# Where do Platt's L and B states come from, and what does a cross-link do to them?

I am trying to understand the labels $L_a$, $L_b$ and $B$ for the excited singlets of a ring with $4n+2$ π electrons. A particle on a ring gives me a single HOMO–LUMO gap, so why should there be several excitation energies? When does the $L$ level split? And how can the model tell naphthalene from azulene if both have a ten-atom perimeter?

## Answer

Seven problems lead from the free ring to the two molecules. In all of them the nuclei are fixed in a plane, spin–orbit coupling is omitted, and $n\ge1$. The ground state is the closed-shell determinant $|0\rangle$, and energies are measured from its expectation value. The excited states are singlets, found by diagonalising the Hamiltonian among the HOMO→LUMO configurations, with all other configurations left out.

### Problem 1. The free ring

*Put $4n+2$ independent electrons of mass $m$ on a circle of radius $R$. Find the lowest excitations and their angular momenta.*

**Solution.** The Hamiltonian $-(\hbar^2/2mR^2)\,\partial_\theta^2$ has the periodic eigenfunctions and energies

$$\varphi_q=\frac{e^{iq\theta}}{\sqrt{2\pi}},\qquad T_q=\frac{\hbar^2q^2}{2mR^2},\qquad q=0,\pm1,\pm2,\dots$$

The electrons fill the $2n+1$ orbitals with $|q|\le n$, so the total angular momentum is zero. The highest occupied orbitals (HOMO) are $q=\pm n$ and the lowest empty ones (LUMO) are $q=\pm(n+1)$. Their gap is

$$G=T_{n+1}-T_n=\frac{\hbar^2(2n+1)}{2mR^2}.\tag{1}$$

Fix the phases of the singlet configurations by

$$|i\to a\rangle=\frac1{\sqrt2}\sum_\sigma \hat c^\dagger_{a\sigma}\hat c_{i\sigma}|0\rangle,$$

where $\hat c^\dagger_{q\sigma}$ creates an electron of spin $\sigma$ in $\varphi_q$. Such a state has angular momentum $\hbar Q$, with ring momentum $Q=a-i$. There are four HOMO→LUMO configurations, all at the energy $G$:

| State | Excitation | $Q$ |
|---|---|---|
| $B_+$ | $n\to n+1$ | $+1$ |
| $B_-$ | $-n\to-(n+1)$ | $-1$ |
| $L_+$ | $-n\to n+1$ | $2n+1$ |
| $L_-$ | $n\to-(n+1)$ | $-(2n+1)$ |

### Problem 2. Which states absorb?

*Find the electric-dipole matrix elements from the ground state.*

**Solution.** On the ring $x\pm iy=Re^{\pm i\theta}$. Summing over the electrons, the two spin terms give a factor $\sqrt2$:

$$\langle0|\sum(x\pm iy)|i\to a\rangle=\sqrt2R\,\langle\varphi_i|e^{\pm i\theta}|\varphi_a\rangle=\sqrt2R\,\delta_{Q,\mp1}.\tag{2}$$

The $B$ pair is therefore allowed, while the $L$ pair, with $|Q|\ge3$, is forbidden. The combinations

$$B_x=\frac{B_++B_-}{\sqrt2},\qquad B_y=\frac{B_+-B_-}{i\sqrt2}$$

have transition dipoles of magnitude $eR$ along $x$ and $y$. Define the dipole strength $D$ as the squared transition dipole in units of $(eR)^2$. Then $D=1$ for each $B$ state and $D=0$ for each $L$ state.

### Problem 3. Why L lies below B

*Add the model repulsion*

$$V(\theta)=\frac{U}{\sqrt{1+r^2/\ell^2}},\qquad r=2R\left|\sin\frac\theta2\right|,\qquad \ell=\frac{e^2}{4\pi\varepsilon_0U},$$

*where $\theta$ is the angle between two electrons. It equals $U$ at contact and tends to Coulomb's law for $r\gg\ell$. Find the energies and their order.*

**Solution.** Write $V=\sum_k v_ke^{ik\theta}$, with real $v_k=v_{-k}$. The two-electron integrals are

$$(pq|rs)=\iint\varphi_p^*(1)\varphi_q(1)\,V\,\varphi_r^*(2)\varphi_s(2)\,d\theta_1d\theta_2=v_{p-q}\,\delta_{p-q,\,s-r}.$$

By rotational symmetry the $\varphi_q$ are also Hartree–Fock orbitals, with energies

$$\epsilon_q=T_q+2(2n+1)v_0-\sum_{j=-n}^{n}v_{q-j}.$$

The last sum runs from $v_0$ to $v_{2n}$ for $q=n$, and from $v_1$ to $v_{2n+1}$ for $q=n+1$. Hence

$$\epsilon_{n+1}-\epsilon_n=G+v_0-v_{2n+1}.$$

The Slater–Condon rules give the singlet matrix $(\epsilon_a-\epsilon_i)\delta_{ij}\delta_{ab}+2(ai|jb)-(ab|ji)$, which becomes

$$H_{ia,jb}=(\epsilon_a-\epsilon_i)\delta_{ij}\delta_{ab}+(2v_{a-i}-v_{a-b})\,\delta_{a-i,\,b-j}.\tag{3}$$

The four configurations have different $Q$, so this matrix is diagonal. Each has the same electron–hole attraction $-v_0$, but its own exchange term $2v_Q$:

$$E_B=G+2v_1-v_{2n+1},\qquad E_L=G+v_{2n+1}.\tag{4}$$

To order them, define $0<\rho<1$ by $(1-\rho)/\sqrt\rho=\ell/R$. Then $V=U(1-\rho)/|1-\rho e^{i\theta}|$. Expand both factors $(1-\rho e^{\pm i\theta})^{-1/2}$ binomially and collect the terms in $e^{ik\theta}$, for $k\ge0$:

$$v_k=U(1-\rho)\sum_{l=0}^\infty g_l\,g_{l+k}\,\rho^{2l+k},\qquad g_l=\frac1{4^l}\binom{2l}{l}.$$

Since $g_{l+1}/g_l=(2l+1)/(2l+2)<1$, every term is positive and decreases with $k$. Thus

$$E_B-E_L=2(v_1-v_{2n+1})>0.$$

The $L$ pair lies lower because its exchange integral is smaller.

### Problem 4. When does the L pair split?

*Replace the continuous ring by $N$ identical atoms at $\theta_p=2\pi p/N$. Give each one orthonormal π orbital, with hopping $-t$ ($t>0$) between neighbours. Take the position operator diagonal in the atoms, and let electrons on atoms $p$ and $p'$ repel with $V(\theta_p-\theta_{p'})$. Require $N>2n+2$, so that the two LUMOs are distinct.*

**Solution.** The orbitals have amplitudes $e^{iq\theta_p}/\sqrt N$ and energies $T_q=-2t\cos(2\pi q/N)$. The gap becomes

$$G=4t\sin\frac{\pi(2n+1)}N\,\sin\frac\pi N.\tag{5}$$

Integrals over $\theta$ turn into sums over atoms. Equations (2) and (3) keep their form, but their Kronecker deltas now hold modulo $N$, and $v_k$ is replaced by

$$u_k=\frac1N\sum_{p=0}^{N-1}V(\theta_p)\cos k\theta_p=u_{N-k}.$$

Two configurations can now mix if their ring momenta differ by a multiple of $N$. The differences are:

- $2$ between $B_+$ and $B_-$;
- $2n$ or $2n+2$ between a $B$ and an $L$;
- $2(2n+1)$ between $L_+$ and $L_-$.

The numbers $2$, $2n$ and $2n+2$ lie strictly between $0$ and $N$. So the $B$ pair stays degenerate and does not mix with $L$, and by (2) the $L$ pair stays forbidden. The two $L$ states can mix only if

$$2(2n+1)\equiv0\pmod N.\tag{6}$$

Because $2(2n+1)<2N$, this means $N=4n+2$: one π electron per atom. Six electrons on six atoms meet the condition, whereas six electrons on five or seven atoms keep a degenerate $L$ pair.

For $N=4n+2$, insert $i=-n$, $a=n+1$, $j=n$, $b=-(n+1)$ in (3). With $u_{2n+2}=u_{2n}$,

$$\langle L_+|H|L_-\rangle=2u_{2n+1}-u_{2n}.$$

The eigenstates are

$$L_a=\frac{L_++L_-}{\sqrt2},\qquad L_b=\frac{L_+-L_-}{i\sqrt2}.$$

Adding the coupling to the diagonal energy $G+u_{2n+1}$, or subtracting it, gives

$$\boxed{\begin{aligned}E_{L_b}&=G+u_{2n}-u_{2n+1},\\E_{L_a}&=G+3u_{2n+1}-u_{2n},\\E_B&=G+2u_1-u_{2n+1}.\end{aligned}}\tag{7}$$

Thus $L_b$ lies below $L_a$ when $2u_{2n+1}>u_{2n}$.

### Problem 5. Shapes and symmetry labels

*For $N=4n+2$, find the transition densities of $L_a$ and $L_b$, and assign the states of benzene in $D_{6h}$.*

**Solution.** A configuration has the transition density $\sqrt2\,e^{iQ\theta_p}/N$ on atom $p$, and here $(2n+1)\theta_p=\pi p$. For $L_a$ the density is $(2/N)\cos\pi p=2(-1)^p/N$, alternating from atom to atom. For $L_b$ it is $(2/N)\sin\pi p=0$: its nodes pass through the atoms.

Benzene has $n=1$ and $N=6$. Each π orbital is odd under reflection in the ring plane, so all four excited states are even under it. Inversion is this reflection times a rotation by $\pi$. It gives $(-1)^Q=-1$, so all four states are ungerade.

A rotation by $\pi/3$ multiplies a state by $e^{-iQ\pi/3}$. The $B$ pair has the character $2\cos(\pi/3)=1$, while each $L$ state has $-1$. The twofold rotation about the axis through atoms 0 and 3 exchanges $L_+$ and $L_-$, so $L_a$ is even under it and $L_b$ is odd. With the convention that $B_{1u}$ is even under the twofold axes through atoms,

$$L_b:\ {}^1B_{2u},\qquad L_a:\ {}^1B_{1u},\qquad B:\ {}^1E_{1u}.$$

### Problem 6. Cross-linking a ten-atom perimeter

*Take $N=10$, $n=2$, with atom 0 on the $x$ axis. Add a hopping $-t'$ ($t'>0$) between atoms 0 and 5 to model naphthalene (two six-membered rings), or between atoms 2 and 8 to model azulene (a five- and a seven-membered ring). Keep the positions, orbitals and repulsion integrals of the perimeter. Which states mix?*

**Solution.** Both links are symmetric under $\theta\to-\theta$. The perturbation is therefore diagonal within the HOMO pair and within the LUMO pair if we use the real orbitals

$$c_q(p)=\frac{\cos q\theta_p}{\sqrt5},\qquad s_q(p)=\frac{\sin q\theta_p}{\sqrt5}.$$

Write $|cs\rangle$ for the singlet $c_2\to s_3$, and likewise for the other three. Substituting $c_q=(\varphi_q+\varphi_{-q})/\sqrt2$ and $s_q=(\varphi_q-\varphi_{-q})/(i\sqrt2)$ gives

$$B_x=\frac{|cc\rangle+|ss\rangle}{\sqrt2},\qquad L_a=\frac{|cc\rangle-|ss\rangle}{\sqrt2},$$

$$L_b=\frac{|cs\rangle+|sc\rangle}{\sqrt2},\qquad B_y=\frac{|cs\rangle-|sc\rangle}{\sqrt2}.$$

A link between atoms $p$ and $p'$ shifts a real orbital $f$ by $-2t'f(p)f(p')$. With $\kappa=2t'/5$, the shifts are:

| Orbital | Naphthalene | Azulene |
|---|---|---|
| $c_2$ | $-\kappa$ | $-\kappa\cos^2(\pi/5)$ |
| $s_2$ | $0$ | $+\kappa\sin^2(\pi/5)$ |
| $c_3$ | $+\kappa$ | $-\kappa\cos^2(\pi/5)$ |
| $s_3$ | $0$ | $+\kappa\sin^2(\pi/5)$ |

A configuration moves by $w$, the shift of its LUMO minus that of its HOMO. Hence $(w_{cc},w_{ss},w_{cs},w_{sc})$ equals $(2\kappa,0,\kappa,\kappa)$ for naphthalene and $(0,0,\kappa,-\kappa)$ for azulene.

The Hamiltonian separates into two blocks. In the $(L_a,B_x)$ block both diagonal elements move by $(w_{cc}+w_{ss})/2$, and the coupling is $(w_{cc}-w_{ss})/2$. In the $(L_b,B_y)$ block the same holds with $w_{cs}$ and $w_{sc}$. Therefore:

- **Naphthalene:** all four diagonal elements rise by $\kappa$. The state $L_a$ couples to $B_x$ with strength $\kappa$, while $L_b$ stays unmixed and forbidden.
- **Azulene:** no diagonal element moves. The state $L_b$ couples to $B_y$ with strength $\kappa$, while $L_a$ stays unmixed and forbidden.

Let $E_L$ now be the perimeter energy (7) of the $L$ state that mixes, and put $\delta=(E_B-E_L)/2$, taken positive. The coupled block has the eigenvalues

$$E_\pm=w_0+E_L+\delta\pm\sqrt{\delta^2+\kappa^2},\tag{8}$$

with $w_0=\kappa$ for naphthalene and $w_0=0$ for azulene. The lower state is $\cos\chi\,|L\rangle-\sin\chi\,|B\rangle$, where $\tan2\chi=\kappa/\delta$ and $0<\chi<\pi/4$. It has $D=\sin^2\chi$, and the upper state keeps $D=\cos^2\chi$.

The naphthalene link lies along $x$ and the azulene link along $y$. In both models the $L$ state that gains intensity is thus polarised parallel to the cross-link.

### Problem 7. Naphthalene and azulene in numbers

*Assume an arc length per atom of $d$ = 0.14 nm, a contact repulsion $U$ = 11 eV and a link hopping $t'$ = 2 eV. Set $R=10d/2\pi$, and choose $t$ so that (5) reproduces the free-ring gap (1). Find the two model spectra.*

**Solution.** The radius is 0.223 nm, which gives $G$ = 3.84 eV and $t$ = 3.10 eV. On the continuous ring $v_1$ = 1.56 eV and $v_5$ = 0.0779 eV, so (4) puts $L$ at 3.91 eV and $B$ at 6.87 eV.

On ten atoms $u_1$ = 1.56 eV, $u_4$ = 0.194 eV and $u_5$ = 0.156 eV. These give $E_{L_b}<E_{L_a}<E_B$. With $\kappa$ = 0.80 eV, equations (7) and (8) yield the following values, each state being named after its larger component.

| State | Perimeter $E$ (eV) | Naphthalene $E$ (eV) | Naphthalene $D$ | Azulene $E$ (eV) | Azulene $D$ |
|---|---|---|---|---|---|
| $L_b$ | 3.88 | 4.68 | 0 | 3.67 | 0.061 |
| $L_a$ | 4.11 | 4.69 | 0.070 | 4.11 | 0 |
| $B_x$ | 6.81 | 7.83 | 0.930 | 6.81 | 1 |
| $B_y$ | 6.81 | 7.61 | 1 | 7.01 | 0.939 |

The order of the two $L$ states in the naphthalene model depends on the assumed link. Setting $E_-=E_{L_b}+\kappa$ in (8) shows that they cross at

$$\kappa^2=(E_{L_a}-E_{L_b})(E_B-E_{L_b}),$$

that is, at $t'$ = 2.08 eV. For a weaker link, such as the one assumed, $L_b$ is the lower state.

The order of the two molecules' lowest singlets holds for every $t'>0$, because $\delta<\sqrt{\delta^2+\kappa^2}<\delta+\kappa$. By the right-hand inequality, every naphthalene level lies above the perimeter level it comes from. By the left-hand inequality, the azulene $L_b$ lies below the perimeter $L_b$.

The azulene model therefore has the lower first singlet, here by 1.00 eV. That state is an $L_b$ made allowed by mixing with $B_y$, whereas in the naphthalene model $L_b$ stays forbidden and $L_a$ takes intensity from $B_x$.

Equations (7) and (8) fix the order of the $L$ levels at any link strength, and the plot follows these levels as $t'$ grows, with $d$ = 0.14 nm and $U$ = 11 eV held fixed. In naphthalene both rise, but mixing with $B_x$ holds $L_a$ back, so the unmixed $L_b$ overtakes it at $t'$ = 2.08 eV. In azulene $L_a$ stays at its perimeter energy while mixing with $B_y$ pushes $L_b$ down, so the first singlets of the two molecules move steadily apart.

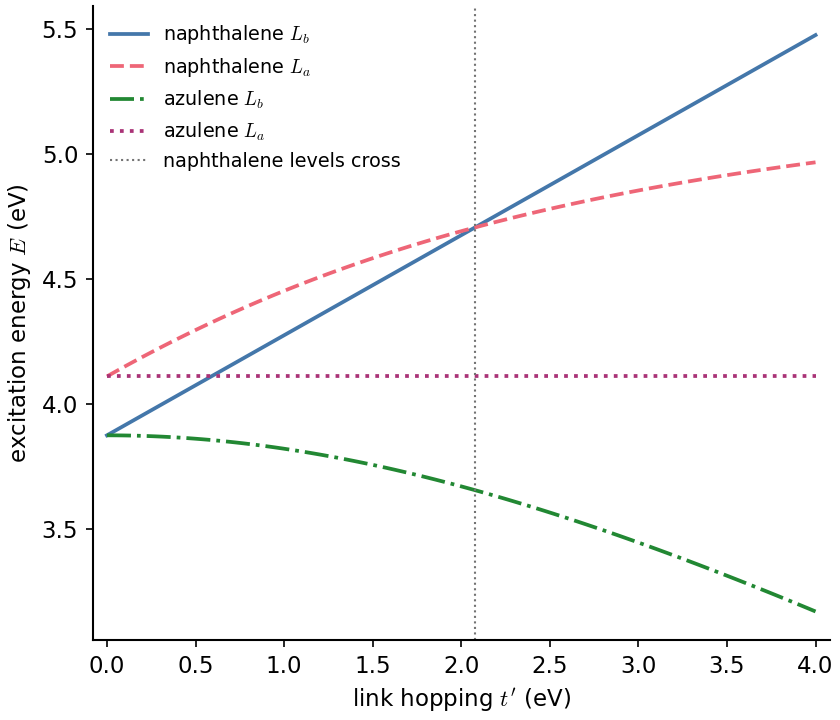

